Cumulant reconstruction of the 3-RDM in a two-site model of H₂

1. Conventions

Take a finite set of orthonormal spin orbitals, with fermion operators a†_p, a_p and n_p = a†_p a_p, and a normalised N-electron state Ψ. Write |pq⟩ = a†_p a†_q|0⟩, and likewise for three labels. Define

γ(p;i) = ⟨a†_p a_i⟩,
D₂(pq;ij) = ⟨a†_p a†_q a_j a_i⟩,
D₃(pqr;ijk) = ⟨a†_p a†_q a†_r a_k a_j a_i⟩.

The m-particle reduced density matrix (m-RDM) is Γ_m = D_m/m!. Diagonal elements carry one string of labels: D₃(pqr) = D₃(pqr;pqr), which equals ⟨n_p n_q n_r⟩ for distinct labels.

D₃ is the matrix of overlaps of the vectors a_k a_j a_i Ψ, so it is positive semidefinite. Summing n_r to the number operator gives Σ_r D₃(pqr;ijr) = (N − 2) D₂(pq;ij). Both are necessary conditions for N-representability. For N = 2 three annihilators destroy the state, so Γ₃ = 0.

Let 𝒜 sum over the signed permutations of the left labels and of the right labels, with the factor 1/(m!)². Then 𝒜² = 𝒜. The unit-weight wedge product is X∧Z = 𝒜(X⊗Z). The cumulants L₂ and L₃ are defined by

Γ₂ = γ∧γ + L₂,
Γ₃ = γ∧γ∧γ + 3 L₂∧γ + L₃.   (1)

For work with elements put K_m = m! L_m. Let Σ₉ be the sum over the three cyclic orders of pqr and the three of ijk. The 36 terms of L₂∧γ fall into nine groups of four equal terms, so 3!·3 L₂∧γ = Σ₉ K₂γ. Hence

D₂(pq;ij) = γ(p;i)γ(q;j) − γ(p;j)γ(q;i) + K₂(pq;ij),
D₃(pqr;ijk) = det γ + Σ₉ K₂(pq;ij)γ(r;k) + K₃(pqr;ijk),   (2)

where det γ is the minor with rows pqr and columns ijk.

2. The general statement

Let H(λ) = F + λW. Here F is the Fock operator, and the fluctuation potential W is the two-body interaction minus its Hartree–Fock mean field. The physical Hamiltonian is H(1). Premise: the Hartree–Fock determinant is the non-degenerate N-electron ground state of F. In a finite basis the ground state of H(λ) then has a power series for small λ.

Order of the cumulants. By the linked-cluster theorem, K_m is the sum of the connected diagrams with 2m external lines. A diagram with v two-body vertices has 4v line ends. Connecting the vertices takes at least v − 1 internal lines, each using two ends. One-body vertices raise the order and add no external lines. So 2m ≤ 2v + 2, that is v ≥ m − 1, and

L₂ = O(λ),   L₃ = O(λ²).   (3)

By Brillouin's theorem the first-order state consists of double excitations. Thus γ has no first-order term, and the first-order elements of K₂ join two occupied labels on one side to two empty labels on the other.

The anti-Hermitian equation. In an eigenstate of H the residual

R(pq;ij) = ⟨[a†_p a†_q a_j a_i, H]⟩   (4)

vanishes. The commutator with the one-body part of H is a two-body operator. In the commutator with the two-body part the four-body terms cancel, leaving two- and three-body terms. So Γ₃ enters R linearly and with a factor λ.

Valdemoro reconstruction (V): set L₃ = 0 in (1). Evaluated with the ground-state γ and L₂, the residual changes by λ times a term linear in L₃. By (3) this is O(λ³). The equation R = 0 therefore still holds through second order.

Nakatsuji–Yasuda reconstruction (NY): put σ_l = +1 for orbitals occupied in the determinant and σ_l = −1 for empty ones. Replace K₃ by

Y(pqr;ijk) = Σ₉ Σ_l σ_l K₂(pq;il) K₂(lr;jk).   (5)

In the normalisation of (1) this replaces L₃ by 6 𝒜[Σ_l σ_l L₂(pq;il) L₂(lr;jk)]. By (3), Y = O(λ²), the order of K₃.

3. The model

A two-electron state is an antisymmetric matrix of coefficients. With three spin orbitals that matrix has rank 2, so the state is a determinant and its cumulants vanish. Four spin orbitals are the minimum for a correlated state.

Model H₂ by two sites a and b with one orthonormal orbital each, a hopping element −t and an on-site repulsion U. Both t > 0 and U > 0 are assumed parameters, and all results below are the model's. Use the even and odd orbitals (a ± b)/√2, labelled

1 = even ↑,   2 = even ↓,   3 = odd ↑,   4 = odd ↓.

With X↑ = a†₁a₃ + a†₃a₁ and X↓ = a†₂a₄ + a†₄a₂, the site occupations for spin ↑ are (n₁ + n₃ ± X↑)/2, and likewise for ↓. Therefore

H = −t(n₁ + n₂ − n₃ − n₄) + (U/2)[(n₁ + n₃)(n₂ + n₄) + X↑X↓].   (6)

Take the spin-restricted determinant |12⟩ as the Hartree–Fock reference. It puts half an electron of each spin on each site, so its mean field is U/2 times the number operator. That is a constant at fixed N and drops out of (4). Thus |12⟩ is the non-degenerate two-electron ground state of its own F, as section 2 requires. The parameter λ multiplies U, and orders in λ are orders in

g = U/(4t).

The triplet has energy 0 and the odd singlet has energy U. In the even singlet space, spanned by |12⟩ and |34⟩, the diagonal elements of H are U/2 ∓ 2t and the off-diagonal element is U/2. Take the family of states

Ψ(φ) = c|12⟩ − s|34⟩,   c = cos(φ/2),   s = sin(φ/2),   (7)

with 0 ≤ φ < π/2. Abbreviate C = cos φ, S = sin φ and x = cs = S/2. The energy is

E(φ) = U/2 − 2t(C + gS) = U/2 − 2t√(1 + g²) cos(φ − φ₀),   (8)

where tan φ₀ = g. The minimum E₀ = U/2 − 2t√(1 + g²) is negative, so Ψ(φ₀) is the ground state. In it

C = 1/√(1 + g²),   x = g/(2√(1 + g²)).   (9)

4. The cumulants in closed form

In the state (7), γ = diag(c², c², s², s²). For ordered pairs the non-zero elements of D₂ are

D₂(12) = c²,   D₂(34) = s²,   D₂(12;34) = D₂(34;12) = −x.

Subtract the products of γ as in (2), using c² − c⁴ = s² − s⁴ = x²:

K₂(12;34) = K₂(34;12) = −x,
K₂(12) = K₂(34) = x²,
K₂(13) = K₂(14) = K₂(23) = K₂(24) = −x².   (10)

The other elements follow by antisymmetry or vanish.

There are four triples: 123, 124, 134, 234. No two share both spin projection and inversion parity. Since γ, K₂ and σ conserve both, every three-particle matrix below is diagonal in the triples. Spin reversal makes the elements for 124 and 234 equal to those for 123 and 134.

For the triple 123,

det γ = c⁴s² = c²x²,
Σ₉ K₂γ = s²K₂(12) + c²K₂(23) + c²K₂(13) = x²(s² − 2c²).

The sum is x²(s² − c²) = −x²C. For 134, c and s change places and the sum is +x²C. Since D₃ = 0, the cumulant has to cancel these sums. With J = diag(1, 1, −1, −1) in the order of triples above,

K₃ = x²C J,   L₃ = x²C J/6.   (11)

So a vanishing Γ₃ goes with a non-vanishing L₃. In the ground state, by (9),

L₂(12;34) = −x/2 = −g/4 + O(g³),
L₃(123) = g²/[24(1 + g²)^(3/2)] = g²/24 + O(g⁴).

The lowest orders allowed by (3) both occur.

5. The two reconstructions

Evaluate (5) for the triple 123. If l = 4, both factors are off-diagonal, and there is one term:

σ₄ K₂(12;34) K₂(43;12) = (−1)(−x)(x) = x².

If l lies in the triple, both factors are diagonal. Each such l gives 2σ_l K₂(lp)K₂(lq), with p and q the other two labels. By (10) this is −2x⁴ for each of l = 1, 2, 3. The exchange 1 ↔ 3, 2 ↔ 4 preserves (10) and reverses σ. Hence

Y = x²(1 − 6x²) J.   (12)

Compare (11), where C = √(1 − 4x²) gives K₃ = (x² − 2x⁴ + …) J. The second-order terms agree.

Each reconstructed D₃ has the form δ·J, while the true value is δ = 0. For V the reconstruction is −K₃, and for NY it is Y − K₃. With 4x² = 1 − C²,

δ_V = −x²C,
δ_NY = x²(1 − 6x² − C) = −x²(1 − C)(1 + 3C)/2.   (13)

For small φ these are −φ²/4 and −φ⁴/4 to leading order.

Both reconstructions have the correct trace, zero. For 0 < φ < π/2 both have δ < 0, so they assign a negative value to ⟨n₁n₂n₃⟩. They also give Σ_r D₃(12r) = 2δ, where the contraction condition demands 0. Neither is N-representable.

6. The residual

Take the element (12;34) of (4), with the operator A = a†₁a†₂a₄a₃ = (a†₁a₃)(a†₂a₄).

A moves two electrons from the level +t to the level −t, so its commutator with the hopping term is 4tA. It conserves the number of electrons of each spin, so it commutes with (n₁ + n₃)(n₂ + n₄). Since (a†₁a₃)² = (a†₂a₄)² = 0,

[A, X↑X↓] = [A, A†] = n₁n₂(1 − n₃)(1 − n₄) − n₃n₄(1 − n₁)(1 − n₂).

The four-body terms cancel, leaving

[A, H] = 4tA + (U/2)[n₁n₂ − n₃n₄ − n₁n₂(n₃ + n₄) + n₃n₄(n₁ + n₂)].   (14)

The three-body terms carry the factor U, as section 2 requires. Insert ⟨A⟩ = −x, ⟨n₁n₂ − n₃n₄⟩ = C and D₃ = δ·J:

R = 2t[−S + g(C − 4δ)].   (15)

With δ = 0, the condition R = 0 returns tan φ = g. At this ground-state angle a reconstruction leaves R = −8tgδ:

R_V/(2t) = gS²C = g³/(1 + g²)^(3/2) = g³ + O(g⁵),
R_NY/(2t) = gS²(1 − C)(1 + 3C)/2 = g⁵ + O(g⁷).   (16)

The Valdemoro residual vanishes through second order and has a non-zero third-order term. The general bound O(λ³) therefore cannot be improved. In this model NY removes the whole third-order term.

The ratio R_NY/R_V is (1 − C)(1 + 3C)/(2C). It is below 1 when C² > 1/3, that is for g < √2. At g = √2 the matrix Y vanishes. Beyond that point Y and K₃ have opposite signs, and NY leaves the larger residual.

Equation (16) gives both residuals, in units of 2t, as functions of g alone, and they are plotted here on logarithmic axes together with their leading terms. At weak coupling R_V follows g³ and R_NY follows g⁵, so NY gains two orders. As g grows both fall below these power laws and the advantage of NY shrinks, until the two residuals cross at g = √2.

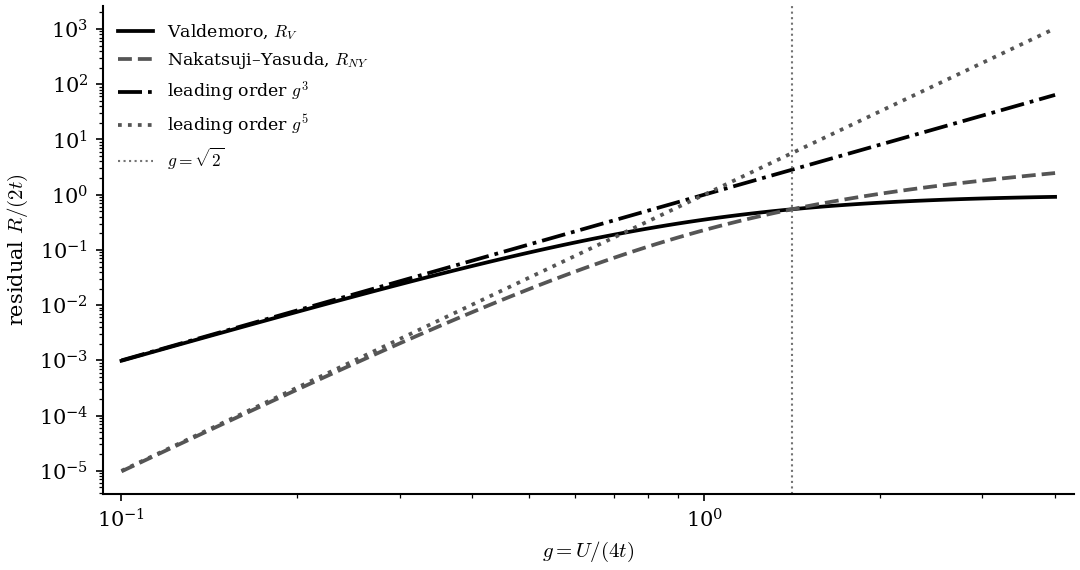

7. Numbers

Equations (9), (11) and (16) give, in the ground state:

g | −K₂(12;34) | K₃(123) | R_V/(2t) | R_NY/(2t)
0.05 | 0.0250 | 6.23 × 10⁻⁴ | 1.25 × 10⁻⁴ | 3.11 × 10⁻⁷
0.1 | 0.0498 | 0.00246 | 9.85 × 10⁻⁴ | 9.79 × 10⁻⁶
0.5 | 0.224 | 0.0447 | 0.0894 | 0.0194
1 | 0.354 | 0.0884 | 0.354 | 0.229
3 | 0.474 | 0.0712 | 0.854 | 1.80

Between the first two rows the slopes of the logarithms against ln g are 0.99, 1.98, 2.98 and 4.98. They are close to the leading orders 1, 2, 3 and 5. The last row has g > √2 and R_NY > R_V.

Now treat φ as unknown. Restrict γ and L₂ to the family (7) and solve R = 0 with a reconstructed δ. By (15),

√(1 + g²) sin(φ − φ₀) = −4g δ(φ).   (17)

For V this is the cubic τ³ − 2gτ² + τ − g = 0 in τ = tan φ. For either reconstruction take the root that tends to zero with g. The leading terms of (13) give

φ_V − φ₀ = g³ + …,   φ_NY − φ₀ = g⁵ + ….

By (8) the energy of the resulting state lies above E₀ by 2t√(1 + g²)[1 − cos(φ − φ₀)]. Within this family the leading energy errors are thus t·g⁶ for V and t·g¹⁰ for NY.

Assume t = 2 eV and U = 4 eV, so that g = 0.50. Then φ₀ = 0.4636 rad and E₀ = −2.472 eV. The correlation energy E₀ − E(0) is −472 meV. The roots of (17) are:

Reconstruction | φ (rad) | E − E₀ (meV)
V | 0.5748 | 27.6
NY | 0.4840 | 0.924

8. The part that L₂σL₂ misses

Consider an element of (5) with p, q, r empty and i, j, k occupied. For K₂(pq;il) to be of first order, l has to be occupied. For K₂(lr;jk) to be of first order, l has to be empty. So Y has no second-order term in this block. With two electrons there are no three occupied labels, and the block is absent.

Three electrons in six spin orbitals show that K₃ can have such a term. Let orbitals 1, 2, 3 have Fock energy 0 and orbitals 4, 5, 6 have Fock energy ε > 0. Take

W = w(a†₄a†₅a₂a₁ + n₅a†₆a₃ + Hermitian conjugate),

with ε and a real w as assumed parameters. This W has no mean field in |123⟩. It couples the chain |123⟩, |453⟩, |456⟩, |126⟩, whose Fock energies are 0, 2ε, 3ε, ε, with the element w between neighbours.

Perturbation theory gives |453⟩ the amplitude −λw/(2ε) and |456⟩ the amplitude λ²w²/(6ε²), each to leading order. Elements of γ between occupied and empty orbitals are O(λ²), so the products in (2) are O(λ³) for the element (456;123). Hence

K₃(456;123) = λ²w²/(6ε²) + O(λ³),   Y(456;123) = O(λ³).

This element enters the anti-Hermitian equation, because

[a†₄a†₅a₂a₁, n₅a†₆a₃] = −a†₄a†₅a†₆a₃a₂a₁.

So R(45;12) contains −λw D₃(456;123), and with it the third-order term −λ³w³/(6ε²), which both reconstructions omit.

The form L₂σL₂ thus restores part of the third order of (4). It supplies products of two first-order pair cumulants, which make up the whole third-order defect in the H₂ model. It omits the contribution of the second-order triple excitations.